# Photon condensation in a quantum-well microcavity, read backwards from its spectrum

## The problem

**The model.** An InGaAs quantum-well cavity closed by a curved external mirror is represented by an assumed model. A plane mirror and a concave mirror of radius $R$ stand a distance $D_0\ll R$ apart on the axis. A uniform, nondispersive medium of refractive index $n$ fills the space between them. The field vanishes on both mirrors, one longitudinal order $q$ is occupied, and the two polarisations are degenerate. The carriers in the well form a reservoir at temperature $T$. A detector registers $\eta$ counts per unit time for each photon in the cavity, with the same unknown $\eta$ for all modes. Every value inferred below belongs to this model.

**The data.** The following values are made for the exercise and rounded as readings are. The spectrum consists of lines at $\nu_j=\nu_c+(j+1)\nu_t$, with $j=0,1,2,\dots$ The count rate of line $j$, both polarisations together, is $\Phi_j$. The lowest mode has the intensity profile $\exp(-2\rho^2/w^2)$, where $\rho$ is the distance from the axis.

| Reading | Value |
|---|---|
| Cutoff frequency $\nu_c$ | 315.56 THz |
| Line spacing $\nu_t$ | (348 ± 1) GHz |
| Mode radius $w$ | (1.96 ± 0.02) µm |
| Mirror radius $R$ | (1.00 ± 0.01) mm |
| $\Phi_0$ | 6.37 × 10⁵ s⁻¹ |
| $\Phi_d$, with $d$ = 20 | 2.48 × 10⁵ s⁻¹ |
| $\Phi_{2d}$ | 1.20 × 10⁵ s⁻¹ |
| $\Phi_{d/2}$, kept as a check | 3.45 × 10⁵ s⁻¹ |

Each count rate has a relative error $\sigma$ of 1 %. All errors are independent standard deviations and are propagated to first order; $\nu_c$ is taken as free of error. The symbol $\sigma_a$ denotes the relative error of a quantity $a$.

**Wanted.** Find the photon mass, $n$, $D_0$, $q$, the temperature, the chemical potential, and the photon number and count rate at which condensation sets in.

## Comments on the forward result

**On "the photon has a mass".** For $\rho\ll R$ the mirror separation is $D(\rho)=D_0-\rho^2/2R$. In the paraxial treatment the longitudinal wave number follows this slowly varying separation, $k_z=q\pi/D(\rho)$, and the photon energy is $E=(\hbar c/n)\sqrt{k_z^2+k_\perp^2}$. Under the premises $k_\perp^2\ll k_z^2$ and $\rho^2\ll D_0R$, expansion to first order in $k_\perp^2$ and $\rho^2$ gives

$$E=h\nu_c+\frac{\hbar^2k_\perp^2}{2m}+\frac12m\Omega^2\rho^2,$$

$$\nu_c=\frac{qc}{2nD_0},\qquad m=\frac{h\nu_cn^2}{c^2},\qquad \Omega=\frac{c/n}{\sqrt{D_0R}}.\tag{1}$$

The mass is the inertia of the transverse motion at fixed $q$. The potential is the rise of the cutoff energy where the mirrors approach each other, $h\nu_c\,\rho^2/(2D_0R)$.

**On the factor under the root.** Equation (1) holds for one curved mirror. Two mirrors of equal radius each contribute $\rho^2/2R$ to the narrowing, so that $R$ is replaced by $R/2$ and $\Omega=(c/n)/\sqrt{D_0R/2}$. The present cavity requires the first form.

**On where the ladder starts.** Replacing $k_\perp^2$ by $-\nabla_\perp^2$ gives a two-dimensional harmonic oscillator with levels

$$E_j=h\nu_c+(j+1)\hbar\Omega.$$

The lowest line thus lies one spacing above the cutoff, and $\Omega=2\pi\nu_t$. There are $j+1$ ways to share $j$ quanta between two directions, so level $j$ contains $2(j+1)$ modes, polarisation included. The ground state $\exp(-m\Omega\rho^2/2\hbar)$ has

$$w^2=\frac{2\hbar}{m\Omega}.\tag{2}$$

The two expansion parameters, $k_\perp^2/2k_z^2$ and $\rho^2/(2D_0R)$, are the kinetic and potential energies in units of $h\nu_c$. Their sum is $(j+1)\nu_t/\nu_c$, which is 0.045 for the highest line read.

**On the Kennard–Stepanov relation in a quantum well.** Let the conduction and valence states have Fermi–Dirac occupations $f_C$ and $f_V$ at the common temperature $T$, with quasi-Fermi levels separated by $\Delta$. A photon of energy $E$ connects pairs of states whose energies differ by $E$. Emission and absorption share one matrix element, so their rates for one pair stand in the ratio

$$\frac{f_C(1-f_V)}{f_V(1-f_C)}=e^{(\Delta-E)/k_BT}.$$

This ratio is the same for every pair of that energy and survives the sum over pairs. The emission rate $B$ and the absorption rate $A$ per photon in a mode therefore obey the Kennard–Stepanov relation $B/A=e^{(\Delta-E)/k_BT}$, whatever the matrix elements and the density of states.

**On why the photons acquire a chemical potential.** With a cavity loss rate $\kappa$, the mean occupation $\bar n$ of a mode follows

$$\frac{d\bar n}{dt}=B(\bar n+1)-(A+\kappa)\bar n.$$

For $B<A+\kappa$ it relaxes to

$$\bar n=\frac{1}{(1+\kappa/A)\,e^{(E-\Delta)/k_BT}-1}.\tag{3}$$

Take $\kappa/A$ to be the same for all modes. Then (3) is a Bose distribution with

$$\mu=\Delta-k_BT\ln(1+\kappa/A).$$

Among the pairs at the energy $E_0$ that hold one electron, let $X$ be the fraction with that electron in the upper state. Then $X/(1-X)=B/A$, and

$$\mu=E_0+k_BT\ln\frac{X}{(1-X)(1+\kappa/A)}.\tag{4}$$

In the limit $\kappa/A\to0$ the excited fraction fixes $\mu$ at given temperature.

**On the critical number.** Define

$$x=\frac{\hbar\Omega}{k_BT},\qquad u=\frac{E_0-\mu}{k_BT}>0,$$

so that $\bar n_j=1/(e^{u+jx}-1)$. The model continues the ladder to infinite $j$. As $u\to0$ the population of the lowest level diverges, while that of all higher levels rises to the finite bound

$$N_c=\sum_{j=1}^\infty\frac{2(j+1)}{e^{jx}-1}.\tag{5}$$

If the total number $N$ exceeds $N_c$, at least $N-N_c$ photons must occupy the lowest level. This is the condensation.

For $x\to0$, the part of $x^2N_c$ that comes from the $j$ in $j+1$ is a Riemann sum for $2\int_0^\infty t\,dt/(e^t-1)=\pi^2/3$. The remaining part is at most $-2x\ln(1-e^{-x/2})$, because $e^t-1\ge te^{t/2}$, and this bound tends to zero. The limiting form of (5) is therefore

$$N_c^{(0)}=\frac{\pi^2}{3}\left(\frac{k_BT}{\hbar\Omega}\right)^2.\tag{6}$$

## Comments on the inversion

**On what the mode radius adds.** By (1), the spacing determines the product $n^2D_0R$. Equation (2) supplies the mass and thereby separates the factors:

$$m=\frac{\hbar}{\pi\nu_tw^2},\qquad n=\frac{c}{\pi w\sqrt{2\nu_t\nu_c}},$$

$$D_0=\frac{\nu_cw^2}{2\nu_tR},\qquad q=\frac{w}{\sqrt2\,\pi R}\left(\frac{\nu_c}{\nu_t}\right)^{3/2}.$$

Each is a product of powers of independent readings. Its squared relative error is the sum of their squared relative errors, each weighted by the square of its exponent.

| Parameter | Value | Squared relative error | Relative error |
|---|---|---|---|
| $m$ | 2.51 × 10⁻³⁵ kg | $\sigma_{\nu_t}^2+4\sigma_w^2$ | 2.1 % |
| $n$ | 3.29 | $\frac14\sigma_{\nu_t}^2+\sigma_w^2$ | 1.0 % |
| $D_0$ | 1.74 µm | $\sigma_{\nu_t}^2+4\sigma_w^2+\sigma_R^2$ | 2.3 % |
| $q$ | 12.05 | $\frac94\sigma_{\nu_t}^2+\sigma_w^2+\sigma_R^2$ | 1.5 % |

The inversion did not require $q$ to be an integer, so its value tests the model. With an absolute error of 0.18, it lies within one standard deviation of 12 and more than five from either neighbouring integer.

**On counting photons with an uncalibrated detector.** The count rates are $\Phi_j=2(j+1)\eta\,\bar n_j$. For the three equally spaced lines $j=\ell d$, with $\ell=0,1,2$, form

$$y_\ell=\frac{2(\ell d+1)}{\Phi_{\ell d}}=\frac{e^ur^\ell-1}{\eta},\qquad r=e^{xd}.\tag{7}$$

Differences remove the constant term, and their ratio is $r$. Furthermore,

$$y_0-2y_1+y_2=\frac{e^u(r-1)^2}{\eta},\qquad y_1^2-y_0y_2=\frac{e^u(r-1)^2}{\eta^2}.$$

The three unknowns follow in closed form:

$$r=\frac{y_2-y_1}{y_1-y_0},\qquad \eta=\frac{y_0-2y_1+y_2}{y_1^2-y_0y_2},\qquad u=\ln(1+\eta y_0).\tag{8}$$

A solution with positive $x$, $\eta$ and $u$ exists when $y_2-y_1>y_1-y_0>0$ and $y_1^2>y_0y_2$, and the data meet these conditions. A Boltzmann spectrum would have $y_1^2=y_0y_2$ and would contain $\eta$ and $u$ in the single combination $\eta e^{-u}$. It is the $-1$ in the Bose denominator that calibrates the detector.

**On the values.** Equation (8) gives $r$ = 3.092, $\eta$ = 1.31 × 10⁴ s⁻¹ and $u$ = 0.0403. Hence $x=(\ln r)/d$ = 0.0564 and $T=h\nu_t/(k_Bx)$ = 296 K. For the unused line these parameters predict $\Phi_{d/2}$ = 3.47 × 10⁵ s⁻¹, which agrees with the reading to within its error.

The inversion (8) fixes the whole spectrum $\Phi_j=2(j+1)\eta/(e^{u+jx}-1)$, drawn here as a continuous function of $j$ for $\eta$ = 1.31 × 10⁴ s⁻¹, $u$ = 0.0403 and $x$ = 0.0564. The curve passes through the three readings used by construction, and it also meets the check line. The lower curve omits the $-1$ in the denominator: this Boltzmann form approaches the Bose spectrum at high $j$ but lies a factor of 25 below it at $j=0$, and the excess in the low lines is what calibrates the detector.

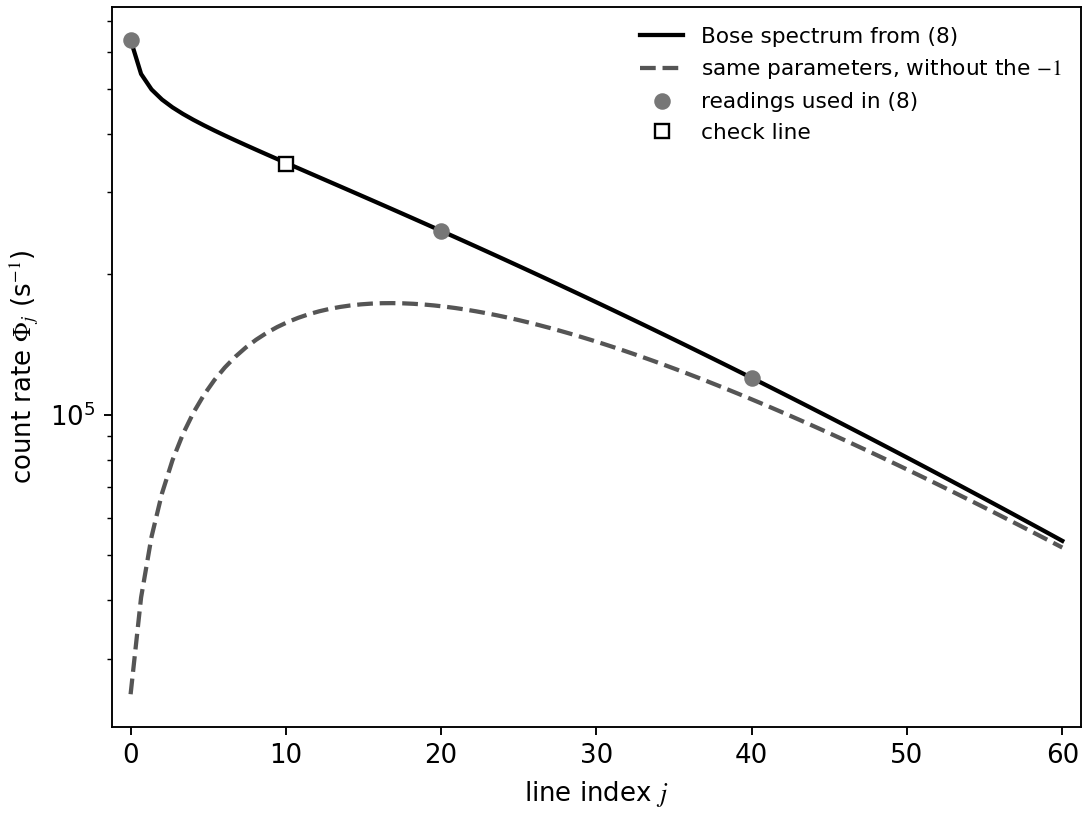

The sum (5) gives $N_c$ = 1138, and the limiting form (6) gives 1033. Both depend on the data through $x$, so neither needs $w$, $R$ or $\nu_t$. The inferred state holds $N$ = 1066 photons, of which 49 are in the lowest level, and lies below the critical number. The total count rate at $N=N_c$ is $\Phi_c=\eta N_c$ = 1.49 × 10⁷ s⁻¹.

## Comments on the errors

**On isolating one parameter at a time.** Let $\epsilon_\ell$ be the relative change of $\Phi_{\ell d}$, so that $\delta y_\ell=-y_\ell\epsilon_\ell$. Write $g_\ell=\eta y_\ell=e^ur^\ell-1$. Varying (7) gives three linear equations,

$$-g_\ell\epsilon_\ell=e^ur^\ell\,(\delta u-\delta\ln\eta+\ell\,\delta\ln r)+\delta\ln\eta.$$

Adding them with the weights $(r,\,-1-r,\,1)$ removes the terms proportional to $r^\ell$ and the constant term. The weights $(r^2,\,-2r,\,1)$ remove the terms proportional to $r^\ell$ and to $\ell r^\ell$. With $\delta\ln x=\delta\ln r/\ln r$, the results are

$$\delta\ln x=-\frac{rg_0\epsilon_0-(1+r)g_1\epsilon_1+g_2\epsilon_2}{e^u\,r(r-1)\ln r},\tag{9}$$

$$\delta\ln\eta=-\frac{r^2g_0\epsilon_0-2rg_1\epsilon_1+g_2\epsilon_2}{(r-1)^2}.\tag{10}$$

The equation for $\ell=0$ then yields

$$\delta u=(1-e^{-u})(\delta\ln\eta-\epsilon_0).$$

Differentiating (5) gives $\delta\ln N_c=-s\,\delta\ln x$, where

$$s=\frac1{N_c}\sum_{j=1}^\infty\frac{2(j+1)\,jx\,e^{jx}}{(e^{jx}-1)^2}.$$

Here $s$ = 1.94, whereas (6) has the exponent 2. Finally, $\delta\ln\Phi_c=\delta\ln\eta-s\,\delta\ln x$.

The table lists the coefficient of each $\epsilon_\ell$ in the relative change of each quantity. The relative error is $\sigma$ times the root of the sum of the three squared coefficients.

| Quantity | $\epsilon_0$ | $\epsilon_1$ | $\epsilon_2$ | Relative error |
|---|---|---|---|---|
| $x$ | -0.017 | 1.194 | -1.178 | 1.7 % |
| $\eta$ | -0.090 | 3.136 | -2.046 | 3.7 % |
| $u$ | -1.068 | 3.073 | -2.005 | 3.8 % |
| $N_c$ | 0.032 | -2.315 | 2.283 | 3.3 % |
| $\Phi_c$ | -0.057 | 0.821 | 0.237 | 0.86 % |

The spacing is an independent reading, so $\sigma_T^2=\sigma_x^2+\sigma_{\nu_t}^2$ and $T$ = (296 ± 5) K. For $E_0-\mu=h\nu_tu/x$, subtract the row for $x$ from the row for $u$ before squaring, and add $\sigma_{\nu_t}^2$. The chemical potential lies (1.028 ± 0.024) meV below the lowest level.

The critical number is 1138 ± 37. The limiting form (6) falls short of it by 9.2 %, more than twice its relative error, so these data call for the sum.

**On why the threshold rate is better known than its factors.** The correlation coefficient of $\eta$ and $x$ is the cosine of the angle between their rows in the table, here 0.98. An error that raises $\eta$ tends to raise $x$ and thus to lower $N_c$. In the product $\eta N_c$ the two changes partly cancel, leaving 0.86 %. Treating the factors as independent would give 5.0 %, more than five times as much.

**On why a dilute spectrum does not calibrate the detector.** For large $u$, $g_\ell$ approaches $e^ur^\ell$. The factor $e^u$ cancels in (9) but remains in (10), where it gives

$$\sigma_\eta\simeq\frac{\sqrt6\,r^2e^u}{(r-1)^2}\,\sigma.$$

At an assumed $u$ = 3, with the same $r$ and $\sigma$, equations (9) and (10) give first-order errors of 2.2 % in $x$ and 105 % in $\eta$. Such a dilute spectrum still measures the temperature, but the error of its photon-number scale is as large as the scale itself.

**On what the spectrum leaves open.** The ratio $\kappa/A$ is absorbed into $\mu$, so the count rates do not determine the excited fraction. Equation (4) gives $X/(1-X)=(1+\kappa/A)e^{-u}$. The same data mean $X$ = 0.490 in the limit $\kappa/A\to0$ and $X$ = 0.514 for an assumed $\kappa/A$ = 0.10. These values lie on opposite sides of 1/2, so the spectrum does not decide whether the transition at $E_0$ is inverted.

Now drop the premise that $\kappa/A$ is constant, and let $\ln(1+\kappa/A)$ change by $\beta$ per level across the lines read. By (3) the count rates keep the form (7), with

$$x=\frac{h\nu_t}{k_BT_{\mathrm{car}}}+\beta,$$

where $T_{\mathrm{car}}$ is the temperature of the carriers. The check line cannot reveal $\beta$, because it obeys the same form. Suppose $\kappa/A$ falls in this way from the assumed 0.10 at $j=0$ to an assumed 0.05 at $j=2d$. Then $\beta$ = −0.00116 and $T_{\mathrm{car}}=h\nu_t/[k_B(x-\beta)]$ = 290 K. This is 6.0 K below the spectral temperature, a shift larger than the statistical error of 5.0 K. Identifying the spectral temperature with that of the carriers to within the statistical error therefore requires, to first order in $\beta$, the separate premise $|\beta|<x\,\sigma_T$.